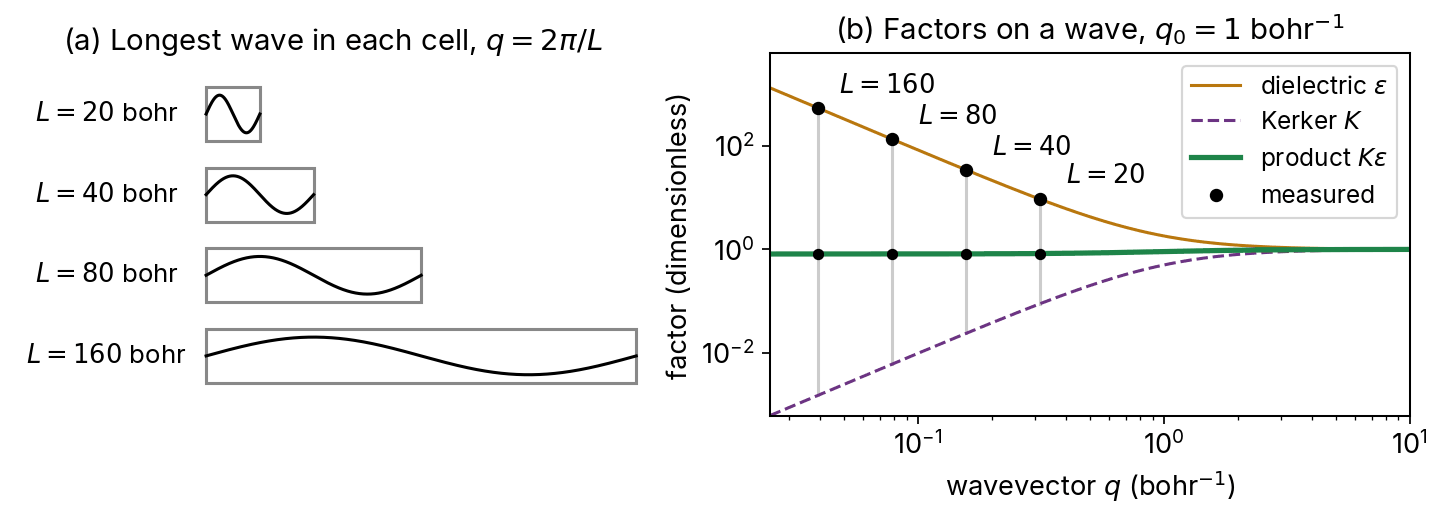

Take a uniform electron gas in Thomas–Fermi theory, and beside it a model insulator with dielectric constant 10 at every wavevector. In both, a self-consistency cycle must remove a small error in the input density.

**The cell sets the longest wave.** In panel (a), each doubling of the length $L$ halves the smallest available wavevector $q$. This is geometry, so it carries over to the insulator unchanged.

**The material sets the response.** An error wave creates a potential proportional to $1/q^2$, and the electrons move against it. The residual, output minus input density, is therefore $-\varepsilon$ times the error. In the gas, charge flows freely and $\varepsilon$ follows the orange curve; the upper black dots are numerical tests of the same model. In the insulator, bound charge only polarizes. Its density response vanishes as $q^2$, which cancels the $1/q^2$ of the potential.

Now lay a horizontal line at 10 across panel (b). It passes just above the $L=20$ dot, so for the longest wave in that cell the two materials respond almost alike. Each further doubling of $L$ raises the metal's dot about fourfold and leaves the insulator's line where it is.

Adding a fraction $\alpha$ of the residual to the input multiplies the error by $1-\alpha\varepsilon$. For the insulator, $\alpha=0.1$ removes every wave in one update, to first order. The metal at $L=160$ has $\varepsilon\approx500$, so stability requires $\alpha<2/500=0.004$. Short waves, with $\varepsilon\approx1$, then lose less than 0.4% of their error per update.

**The Kerker factor reshapes the update.** Multiplying the residual by $K=q^2/(q^2+q_0^2)$, the dashed curve, changes the error factor to $1-\alpha K\varepsilon$. In the metal, the fall of $K$ towards long waves meets the rise of $\varepsilon$, and their product is the green curve. Its left-hand plateau lies at $k_{\rm TF}^2/q_0^2$, where $1/k_{\rm TF}$ is the screening length. Since $q_0=1$ bohr$^{-1}$, you can read $k_{\rm TF}^2$ directly from the plateau's height. The distance from there up to 1 is the fraction of a long-wave error that survives a full step, $\alpha=1$, whatever the cell length.

For the insulator, the product is the dashed curve raised by one decade. With $\alpha=0.1$, that decade cancels, and the dashed curve itself gives the fraction of each wave removed per update. Follow the leftmost grey line down to it: the reciprocal of the value there is roughly the number of updates needed to shrink the longest wave by a factor $e$. That comes to several hundred, and it quadruples with each further doubling of $L$.

The same $K$ thus frees the metal from its dependence on cell length and gives the insulator one it did not have. What decides is whether $\varepsilon$ diverges at long wavelengths, not how large it is in one small cell.